\section*{Surface strain above a buried dot}

A dot whose crystal would, if free, be larger than the hole it fills pushes on the matrix around it. The push reaches the growth surface and changes the spacing of the surface atoms. This guide derives the change of surface area per unit area, called the in-plane dilatation $\Delta$, as a function of the distance $r$ from the point above the dot. At each stop marked \textbf{Predict}, write down your answer before reading on.

\subsection*{1. Premises and conventions}

The matrix fills the half-space $z\ge 0$, with the $z$ axis pointing into the material and the surface at $z=0$. The dot is a ball of radius $a$ and volume $V=4\pi a^3/3$, centred on the axis at depth $H>a$. The premises are:

\begin{itemize}
\item Strains are small, and both materials are linear, isotropic and have the same shear modulus $G$ and Poisson ratio $\nu$, with $-1<\nu<1/2$.
\item The misfit is $e=(a_{\mathrm{dot}}-a_{\mathrm{matrix}})/a_{\mathrm{matrix}}$, formed from the free lattice constants. A free dot would thus have the strain $e$ along every axis, relative to the matrix lattice.
\item The interface is coherent: displacement and traction are continuous across it.
\item The surface is flat and free of traction, the dot is alone, and displacement vanishes far away.
\end{itemize}

Displacements $\mathbf u$ are measured from the positions of the unstrained matrix lattice. With $\varepsilon_{ij}$ the strain and $\Theta=\nabla\cdot\mathbf u$, Hooke's law in the matrix is
\begin{equation}
\sigma_{ij}=2G\left[\varepsilon_{ij}+\frac{\nu}{1-2\nu}\,\Theta\,\delta_{ij}\right].
\label{hooke}
\end{equation}
Setting the divergence of this stress to zero gives the equilibrium condition
\begin{equation}
(1-2\nu)\nabla^2\mathbf u+\nabla\Theta=0 .
\label{navier}
\end{equation}

The plan has three parts: find the field of the ball in an unbounded matrix, add a field that frees the surface of traction, and differentiate the surface displacement.

\subsection*{2. The ball in an unbounded matrix}

Let $R$ be the distance from the centre of the ball. By symmetry the displacement is radial, $u(R)$, and therefore has no curl. Then $\nabla^2\mathbf u=\nabla\Theta$, and (\ref{navier}) becomes $2(1-\nu)\nabla\Theta=0$. So $\Theta$ is constant in each region, and integrating $\Theta=R^{-2}\,d(R^2u)/dR$ gives a sum of a term in $R$ and a term in $R^{-2}$.

\textbf{Predict.} Which term survives inside the ball, and which outside?

Finiteness at the centre leaves the linear term inside. Decay at infinity leaves the inverse-square term outside:
\begin{equation}
u=kR\quad(R<a),\qquad u=\frac{C}{R^2}\quad(R>a).
\label{radial}
\end{equation}
Continuity at $R=a$ requires $C=ka^3$.

Now balance the radial stress. Outside, $\Theta=0$, so (\ref{hooke}) gives $\sigma_{RR}=2G\,du/dR=-4GC/a^3=-4Gk$ at the interface. Inside, the total strain is $k$ along each axis, but stress comes from the departure from the dot's own free shape, which is $k-e$. Hence
\begin{equation}
2G\,\frac{1+\nu}{1-2\nu}\,(k-e)=-4Gk .
\label{balance}
\end{equation}
Multiplying by $(1-2\nu)/(2G)$ and collecting $k$ gives $3(1-\nu)k=(1+\nu)e$. Therefore
\begin{equation}
k=\frac{(1+\nu)e}{3(1-\nu)},\qquad
C=ka^3=\frac{(1+\nu)eV}{4\pi(1-\nu)} .
\label{strength}
\end{equation}

Outside the ball the radius $a$ has disappeared into the volume $V$. The outer field is that of a point source of strength $C$.

\subsection*{3. What the surface demands}

Introduce the distances from the centre of the ball and from its mirror point above the surface:
\begin{equation}
R_1=\sqrt{r^2+(z-H)^2},\qquad R_2=\sqrt{r^2+(z+H)^2},
\label{distances}
\end{equation}
and write $\phi=1/R_1$ and $\psi=1/R_2$. Both functions are harmonic away from their own centres. The outer field of the ball is $\mathbf u^{(1)}=-C\nabla\phi$.

At $z=0$ the two functions are equal. Since $\psi$ is the mirror image of $\phi$, their derivatives there obey
\begin{equation}
\phi_x=\psi_x,\qquad \phi_z=-\psi_z,\qquad
\phi_{xz}=-\psi_{xz},\qquad \phi_{zz}=\psi_{zz},
\label{mirror}
\end{equation}
where subscripts denote derivatives. The field $\mathbf u^{(1)}$ has zero divergence, so it leaves on the plane $z=0$ the stresses
\begin{equation}
\sigma^{(1)}_{xz}=2GC\,\psi_{xz},\qquad
\sigma^{(1)}_{zz}=-2GC\,\psi_{zz}.
\label{traction}
\end{equation}

\textbf{Predict.} Would an equal source at the mirror point, with field $-C\nabla\psi$, remove both stresses?

It would not. Its shear stress is $-2GC\psi_{xz}$, which cancels the first entry, but its normal stress is $-2GC\psi_{zz}$, which doubles the second. More freedom is needed.

\subsection*{4. The field that frees the surface}

Try a combination of three fields built from $\psi$:
\begin{equation}
\mathbf u^{(2)}=C\left[\alpha\nabla\psi+\beta z\nabla\psi_z+\gamma\,\hat{\mathbf z}\,\psi_z\right].
\label{ansatz}
\end{equation}
The mirror point lies outside the material, so this field is smooth throughout $z\ge0$, including the interior of the dot. Adding it keeps displacement and traction continuous at the interface, because the two materials share their elastic constants.

First impose equilibrium. Since $\psi$ is harmonic,
\begin{equation}
\nabla^2\mathbf u^{(2)}=2C\beta\,\nabla\psi_{zz},\qquad
\nabla\cdot\mathbf u^{(2)}=C(\beta+\gamma)\psi_{zz}.
\label{pieces}
\end{equation}
Insertion into (\ref{navier}) gives $2(1-2\nu)\beta+\beta+\gamma=0$, or
\begin{equation}
\gamma=-(3-4\nu)\beta .
\label{gamma}
\end{equation}

\textbf{Predict.} Two coefficients remain free. How many surface conditions remain?

There are two: one for shear and one for normal stress. The condition on $\sigma_{yz}$ repeats that on $\sigma_{xz}$ by rotational symmetry. At $z=0$ the shear stress of the added field is
\begin{equation}
\sigma^{(2)}_{xz}=GC(2\alpha+\beta+\gamma)\psi_{xz}.
\label{shear}
\end{equation}
For the normal stress, use $\beta+\gamma=-2(1-2\nu)\beta$ in the divergence:
\begin{equation}
\sigma^{(2)}_{zz}=2GC(\alpha+\beta+\gamma-2\nu\beta)\psi_{zz}.
\label{normal}
\end{equation}
Adding (\ref{traction}) and setting the totals to zero leaves
\begin{equation}
\alpha-(1-2\nu)\beta=-1,\qquad
\alpha-2(1-\nu)\beta=1 .
\label{pair}
\end{equation}
Subtracting the second equation from the first gives $\beta=-2$. The remaining coefficients follow:
\begin{equation}
\alpha=-(3-4\nu),\qquad \beta=-2,\qquad \gamma=2(3-4\nu).
\label{coefficients}
\end{equation}

Could a different added field do the same job? Take two solutions whose displacements fall as the inverse square of distance and whose stresses fall as the inverse cube. Their difference has no misfit source and no surface traction. Its elastic energy equals half the work done by tractions on the boundary. The free surface contributes zero, and a distant hemisphere of radius $L$ contributes a term of order $L^2L^{-2}L^{-3}$, which vanishes as $L\to\infty$. Zero energy means zero strain, and decay then excludes a rigid displacement. The solution is unique within this class.

\subsection*{5. Displacement of the surface}

At $z=0$ the term with $\beta$ drops out of the displacement. Along $x$, the sum is $C(-\phi_x+\alpha\psi_x)=-4(1-\nu)C\psi_x$. Along $z$, it is $C[-\phi_z+(\alpha+\gamma)\psi_z]=4(1-\nu)C\psi_z$.

\textbf{Predict.} The source strength $C$ contains $1/(1-\nu)$. What remains of this factor at the surface?

It cancels. With the abbreviation
\begin{equation}
A=4(1-\nu)C=\frac{(1+\nu)eV}{\pi},
\label{amplitude}
\end{equation}
the surface displacements are
\begin{equation}
u_r=\frac{Ar}{(r^2+H^2)^{3/2}},\qquad
u_z=-\frac{AH}{(r^2+H^2)^{3/2}} .
\label{surface}
\end{equation}
For $e>0$ the surface moves outward from the axis. It also bulges out of the material, since positive $z$ points inward.

\subsection*{6. The in-plane dilatation}

A circle of radius $r$ on the surface becomes a circle of radius $r+u_r$. The strain around it is $u_r/r$, and the strain along the radius is $du_r/dr$:
\begin{equation}
\varepsilon_{\theta\theta}=\frac{A}{(r^2+H^2)^{3/2}},\qquad
\varepsilon_{rr}=\frac{A(H^2-2r^2)}{(r^2+H^2)^{5/2}} .
\label{strains}
\end{equation}

\textbf{Predict.} For $e>0$, can the surface be compressed anywhere, although every surface point off the axis moves outward?

It can. The strain around the circle is positive everywhere, but the radial strain turns negative beyond $r=H/\sqrt2$, where the outward displacement begins to fall with distance. Adding the two strains gives the result:
\begin{equation}
\Delta(r)=\frac{(1+\nu)\,eV}{\pi}\,
\frac{2H^2-r^2}{(r^2+H^2)^{5/2}} .
\label{result}
\end{equation}

This is the sum of the two in-plane strains, whereas the volume strain also contains $\varepsilon_{zz}$. Setting $\sigma_{zz}=0$ in (\ref{hooke}) gives $\varepsilon_{zz}=-\nu\Delta/(1-\nu)$, so the volume strain at the surface is $\Theta=(1-2\nu)\Delta/(1-\nu)$.

For the ball, the derivation used $a<H$ and required no smaller ratio $a/H$. For a dot of another shape, linearity makes the surface displacement an integral of contributions from its volume elements. The ball result, taken to vanishing radius, fixes each contribution. When the dimensions of the dot shrink relative to $H$, all elements approach the same depth and lateral position. The leading term is then (\ref{result}) with the total volume $V$.

\subsection*{7. Maximum, zero and minimum}

The numerator of (\ref{result}) vanishes at $r=\sqrt2\,H$. To find the extrema, put $s=r^2$ and differentiate:
\begin{equation}
\frac{d\Delta}{ds}=\frac{3A}{2}\,
\frac{s-4H^2}{(s+H^2)^{7/2}} .
\label{slope}
\end{equation}

\textbf{Predict.} For $e>0$, what does the sign of this derivative say about the whole profile?

The dilatation falls from $r=0$ to $r=2H$ and then rises towards zero. Its maximum lies above the dot and its minimum at $r=2H$:
\begin{equation}
\Delta(0)=\frac{2A}{H^3},\qquad
\Delta(2H)=-\frac{2A}{5^{5/2}H^3} .
\label{extrema}
\end{equation}
For $e<0$ all signs reverse, so the point above the dot becomes the minimum. At fixed $V$, doubling the depth divides both extrema by 8 and doubles the radii at which the zero and the outer extremum occur.

The stretched disc and the compressed region around it balance in area. Since $\Delta=r^{-1}d(ru_r)/dr$, the area change inside a circle of radius $\rho$ is
\begin{equation}
\int_0^\rho \Delta\,2\pi r\,dr=2\pi\rho\,u_r(\rho)
=\frac{2\pi A\rho^2}{(\rho^2+H^2)^{3/2}},
\label{area}
\end{equation}
which tends to zero as $\rho\to\infty$.

\subsection*{8. Numerical illustration: an InAs dot under GaAs}

Consider a model of an InAs dot whose top lies under 20 nm of GaAs. The model takes an assumed ball radius of 4 nm, an assumed misfit of 0.07 and an assumed common Poisson ratio of 0.3. The numbers below belong to this model.

\textbf{Predict.} Is $H$ equal to the thickness of the cap?

The depth is measured to the centre of the ball, so the radius must be added to the cap thickness: $H$ = 24 nm. The volume is $V$ = 268 nm$^3$, and (\ref{amplitude}) gives $A$ = 7.77 nm$^3$.

From (\ref{extrema}), the dilatation directly above the dot is 1120 parts per million. It vanishes at $r$ = 33.9 nm. At $r$ = 48.0 nm it reaches its minimum, −20.1 parts per million. The model surface is therefore stretched within the zero circle and compressed outside it.

The plot below shows the dilatation $\Delta$ and its two parts, $\varepsilon_{\theta\theta}$ and $\varepsilon_{rr}$, against $r$ for this model, with $H$ = 24 nm, $a$ = 4 nm, $e$ = 0.07 and $\nu$ = 0.3 held fixed. The two parts are equal above the dot, but the radial strain soon turns negative, and beyond $r=\sqrt2\,H$ it outweighs the positive strain around the circle. The compression that remains in the sum is shallow compared with the peak at the centre.

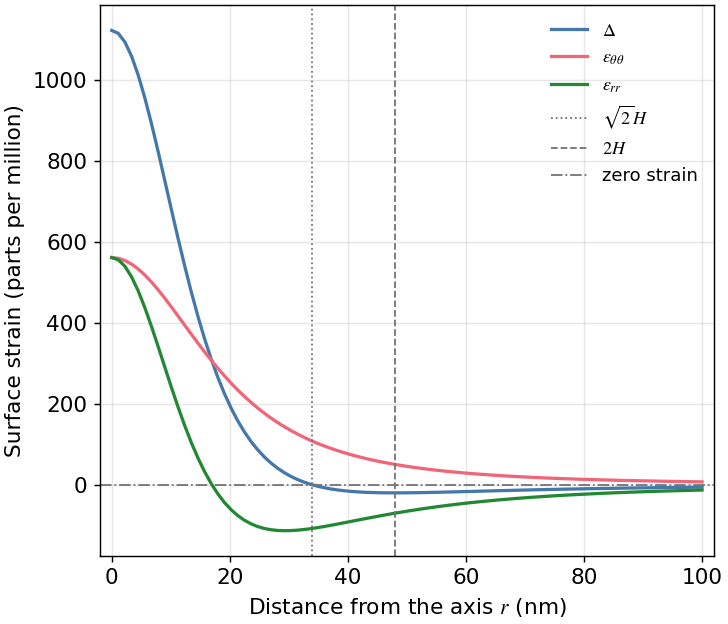

